Start-up of a weakly nonlinear LC oscillator: circuit parameters from the envelope

1. Model

A 77 GHz SiGe radar oscillator is represented by an assumed model, and all inferred values are those of this model. Premises:

• A constant inductance L, capacitance C and loss conductance G lie in parallel, with voltage v across them.
• An active element draws the instantaneous current −g₁v + g₃v³ from the same node, with g₁ > G and g₃ > 0.
• The element is switched on at t = 0, when the amplitude is A₀. No noise source acts afterwards.
• The net gain per radian is small: ε = (g₁ − G)/(ω₀C) ≪ 1, where ω₀ = 2πf₀ = 1/√(LC).

Amplitudes are peak values. The excess gain is x = (g₁ − G)/G.

2. Data and task

The readings are made for the exercise. Quoted errors are standard deviations of independent Gaussian errors with zero mean. Times are taken as free of error.

(a) Envelope after switch-on:

i | tᵢ (ns) | Aᵢ (mV)
1 | 2.00 | 22.6
2 | 2.75 | 88.1
3 | 3.50 | 281
4 | 4.25 | 414
5 | 5.00 | 417

Each ln Aᵢ has its own error ξᵢ, of standard deviation σ = 2 %. All five also share an error κ of the voltage scale, with σ(κ) = 5 %.

(b) The oscillation frequency is f₀ = 77.00 GHz. With a lossless capacitor Cₐ = (10.0 ± 0.3) fF added across the tank it is fₐ = 73.27 GHz. Each frequency has an error of 0.02 GHz.

(c) With the active element off, the squared impedance |Z|² of the tank has a full width at half maximum B = (6.8 ± 0.2) GHz. Switching off is taken to leave L, C and G unchanged.

Task: find L, C, G, g₁, g₃, A₀, the excess gain and the start-up time, with their errors. Errors are propagated to first order, and σ(ln X) is quoted as the relative error of X.

3. Forward problem

Kirchhoff's current law, differentiated once in time, gives

C d²v/dt² − (g₁ − G − 3g₃v²) dv/dt + v/L = 0.  (1)

Define

s = (g₁ − G)/(2C),  Aₛ² = 4(g₁ − G)/(3g₃),  (2)

so that ε = 2s/ω₀. With z = v/Aₛ, τ = ω₀t and a prime for d/dτ, (1) becomes

z″ + z = ε(1 − 4z²)z′.

Put z = a cos θ and z′ = −a sin θ, with θ = τ + φ. Solving for the derivatives of a and φ gives

a′ = εa(1 − 4a²cos²θ) sin²θ,
φ′ = ε(1 − 4a²cos²θ) sin θ cos θ.

For ε ≪ 1, a and φ change little in one cycle, and the method of averaging replaces the right sides by their means over θ. The mean of φ′ vanishes, so to first order in ε the circuit oscillates at ω₀. The amplitude equation can be written

(ln a)′ = (ε/2)(1 − a²) − (ε/2) cos 2θ + (ε/2)a² cos 4θ.

To first order the last two terms add the ripple −(ε/4) sin 2θ + (ε/8)a² sin 4θ to ln a. For a ≤ 1 its magnitude is at most 3ε/8. The first term drives the envelope A = aAₛ:

dA/dt = sA(1 − A²/Aₛ²).  (3)

The substitution y = 1/A², with yₛ = 1/Aₛ², makes (3) linear: dy/dt = −2s(y − yₛ). Hence

y(t) − yₛ = (1/A₀² − yₛ) exp(−2st),  (4)

or

A²(t) = Aₛ²/[1 + (Aₛ²/A₀² − 1) exp(−2st)].  (5)

For A₀ < Aₛ the envelope grows as exp(st) while A ≪ Aₛ, and it saturates at Aₛ.

4. What the transient can determine

Two changes of the circuit leave the solutions of (1) unchanged:

• multiplying C, G, g₁ and g₃ by a common factor and dividing L by it;
• adding the same conductance to G and g₁.

The transient therefore fixes three combinations of the five circuit parameters, namely ω₀, s and Aₛ, together with the initial value A₀. The added capacitor in (b) removes the first freedom. The width in (c) removes the second.

5. Inversion from three readings

Readings 1, 3 and 5 are equally spaced, by Δ = 1.50 ns. By (4), y − yₛ shrinks by the factor q = exp(−2sΔ) in each interval. Differences of successive values shrink by the same factor and do not contain yₛ. With yᵢ = 1/Aᵢ²,

q = (y₃ − y₅)/(y₁ − y₃),
s = −ln q/(2Δ),
yₛ = (y₅ − q y₃)/(1 − q),
1/A₀² = yₛ + (y₁ − yₛ) exp(2st₁).  (6)

Rising readings give a solution with positive s and Aₛ² if q < 1 and yₛ > 0. The data meet both conditions:

q = 0.00355, s = 1.88 ns⁻¹, Aₛ = 418 mV, A₀ = 0.527 mV.

These are the starting values for a fit to all five readings.

6. Least-squares fit

The errors ξᵢ have equal variance, so minimise the unweighted sum of squares of the residuals

rᵢ = ln Aᵢ − ln A(tᵢ)

over the parameter vector p = (ln Aₛ, ln s, ln A₀).

To find the derivatives, write (4) as 1/A² = (1 − E)/Aₛ² + E/A₀², with E = exp(−2st). Define u = A²/Aₛ² and w = u(1 − E). Then

∂ln A/∂ln Aₛ = w,
∂ln A/∂ln s = st(1 − u),
∂ln A/∂ln A₀ = 1 − w.  (7)

The middle line follows from (3), because s and t enter (5) through their product. Evaluated at the five times, (7) gives the rows of a 5 × 3 matrix J.

A small step Δp changes the residual vector r to r − JΔp. The square of this vector is least when JᵀJΔp = Jᵀr, that is, for

Δp = Kr,  K = (JᵀJ)⁻¹Jᵀ.  (8)

Three such Gauss–Newton steps from the values of section 5, with J and r recomputed each time, give

Aₛ = 425 mV, s = 1.87 ns⁻¹, A₀ = 0.538 mV.

A fourth step changes no parameter by more than 0.01 %.

Check of the premise: ε = 2s/ω₀ = 0.0077. The ripple bound 3ε/8 is 0.29 %, below the reading error σ.

The least-squares fit of (5) is plotted with the five readings on a logarithmic amplitude axis, for Aₛ = 425 mV, s = 1.87 ns⁻¹ and A₀ = 0.538 mV. Readings 1 and 2 lie close to the straight line A₀ exp(st), reading 3 lies in the bend, and readings 4 and 5 lie near the saturation level Aₛ. The value A₀ is an extrapolation from the first reading, at 2.00 ns, back to t = 0.

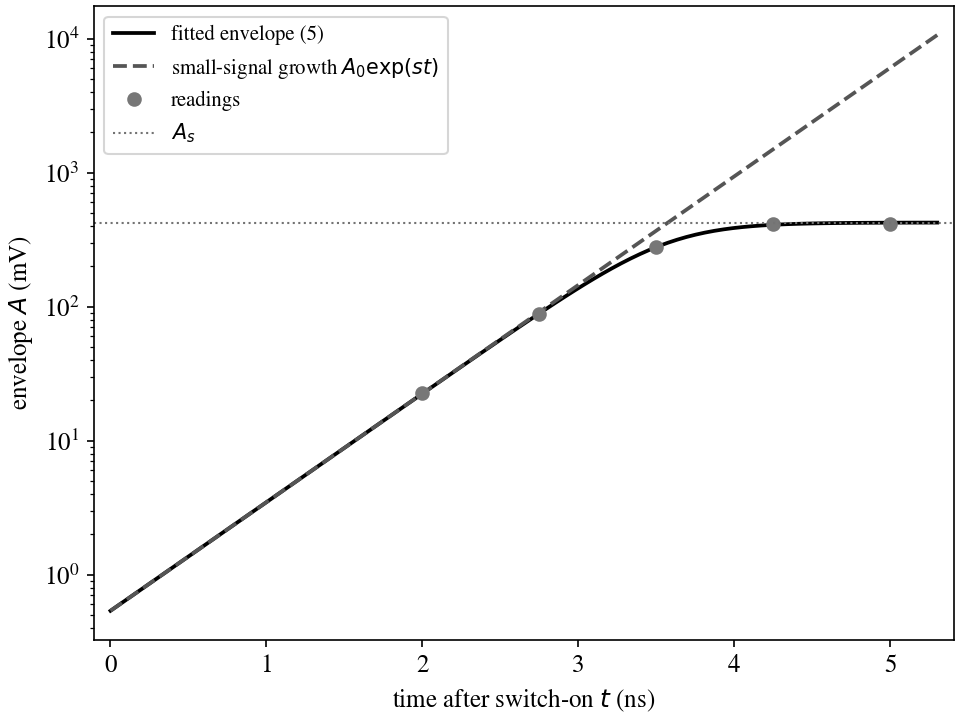

7. From errors of the readings to errors of p

Errors ξ in the readings act in (8) as residuals, so they shift the fitted parameters by δp = Kξ. At the fitted point K has the entries:

shift | ξ₁ | ξ₂ | ξ₃ | ξ₄ | ξ₅
δln Aₛ | 0.08 | -0.13 | 0.01 | 0.48 | 0.56
δln s | -0.46 | 0.22 | 0.46 | -0.04 | -0.17
δln A₀ | 2.63 | -0.58 | -1.90 | 0.16 | 0.69

Since the ξᵢ are independent, the covariance matrix of p is

V = σ²KKᵀ = σ²(JᵀJ)⁻¹.  (9)

Its diagonal gives relative errors of 1.5 % for Aₛ, 1.4 % for s and 6.7 % for A₀. Readings 4 and 5 supply 96 % of the variance of ln Aₛ. Readings 1 and 3 supply 85 % of the variance of ln s.

The correlation coefficient of ln s and ln A₀ is V₂₃/√(V₂₂V₃₃) = -0.980. For u ≪ 1 a reading fixes the sum ln A₀ + st, so a larger s is compensated by a smaller A₀.

Goodness of fit. The residuals left after the fit are ξ − JKξ. The matrix JK is an orthogonal projector of rank 3, so χ² = Σrᵢ²/σ² has 5 − 3 = 2 degrees of freedom, with mean 2 and standard deviation 2. The data give χ² = 1.7, within one standard deviation of the mean.

Voltage scale. The common error adds κ to every ln Aᵢ. By (7) the first and third entries in each row of J add up to 1, so this error vector equals κJ(1, 0, 1)ᵀ. As KJ is the unit matrix,

δp = κ(1, 0, 1)ᵀ.

The scale error leaves s and χ² unchanged. Added in quadrature, it raises the error of Aₛ to 5.2 % and that of A₀ to 8.4 %.

8. Circuit parameters

Capacitance and inductance. From (f₀/fₐ)² = (C + Cₐ)/C,

C = Cₐ/[(f₀/fₐ)² − 1],  L = 1/(ω₀²C).  (10)

With m = 1 + C/Cₐ = 10.6, logarithmic differentiation gives

δln C = δln Cₐ − 2m δln f₀ + 2m δln fₐ,
δln L = −δln Cₐ + 2(m − 1) δln f₀ − 2m δln fₐ.

The frequency errors are amplified by about 2m and contribute 0.80 % to the error of C. The added capacitor contributes 3.0 %.

Loss. The passive tank has 1/|Z|² = G² + (ωC − 1/(ωL))². Thus |Z|² falls to half its peak where ωC − 1/(ωL) = ±G. The two positive roots differ by G/C, so

G = 2πCB.  (11)

Active element. Equations (2) and (11) give

g₁ − G = 2Cs,
g₁ = 2C(s + πB),
g₃ = 8Cs/(3Aₛ²),
x = s/(πB).  (12)

The excess gain is a ratio of two rates and depends on neither C nor the voltage scale. The first-order errors are

δln G = δln C + δln B,
δln(g₁ − G) = δln C + δln s,
δln g₁ = δln C + (x δln s + δln B)/(1 + x),
δln g₃ = δln C + δln s − 2 δln Aₛ − 2κ,
δln x = δln s − δln B.

Here δln Aₛ is the part caused by ξ. The quantities C, B and s come from separate readings, so their contributions add in quadrature. The quantities s and Aₛ come from the same fit, so g₃ needs their covariance:

σ²(ln g₃) = σ²(ln C) + V₂₂ + 4V₁₁ − 4V₁₂ + 4σ²(κ).

Results:

parameter | value | relative error
C | 95.8 fF | 3.1 %
L | 44.6 pH | 3.1 %
G | 4.09 mS | 4.3 %
g₁ | 4.45 mS | 4.1 %
g₁ − G | 0.358 mS | 3.4 %
g₃ | 2.6 mA/V³ | 11 %
x | 0.0874 | 3.3 %

The voltage scale supplies 81 % of the variance of ln g₃, more than all other sources together.

The errors of g₁ and G share the contributions of C and B. The covariance of their logarithms is σ²(ln C) + σ²(ln B)/(1 + x). Treating them as independent would assign an error of 71 % to g₁ − G. Including the covariance restores the 3.4 % of the table.

Growth requires g₁ > G. At fixed G, the model oscillator therefore ceases to start once g₁ has dropped by the fraction x/(1 + x) = 8.0 %.

9. Start-up time

Let tᵣ be the time at which A reaches ηAₛ, with A₀/Aₛ < η < 1. Solving (5) gives

tᵣ = (1/(2s)) ln[(Aₛ²/A₀² − 1) η²/(1 − η²)].  (13)

For η = 0.9 this is tᵣ = 3.96 ns, or 305 cycles. Differentiating (13) gives

δln tᵣ = b δln Aₛ − δln s − b δln A₀,
b = 1/[stᵣ(1 − A₀²/Aₛ²)] = 0.135.

The scale error κ cancels between the first and third terms. With n = (b, −1, −b)ᵀ, the relative error of tᵣ is √(nᵀVn) = 0.66 %. Dropping the off-diagonal elements of V would give the larger value 1.7 %. Because the errors of s and A₀ compensate, tᵣ has a smaller relative error than either of them.

10. Where the readings must lie

For the positive definite matrix M = JᵀJ, the Cauchy–Schwarz inequality gives (M⁻¹)ⱼⱼ ≥ 1/Mⱼⱼ. With (7) and (9),

σ(ln Aₛ) ≥ σ/√(Σwᵢ²),
σ(ln s) ≥ σ/√(Σ[stᵢ(1 − uᵢ)]²).

Since w ≤ u, the first bound grows without limit when all readings lie far below saturation. For the same five readings taken 2.00 ns earlier, from t = 0 to 3.00 ns, it is 19 %, against an error of 1.5 % from the actual record.

The second bound grows without limit when all readings move deep into saturation, because 1 − u then decays as exp(−2st). To determine both s and Aₛ, the readings of a rising envelope must therefore lie neither all far below saturation nor all deep in it.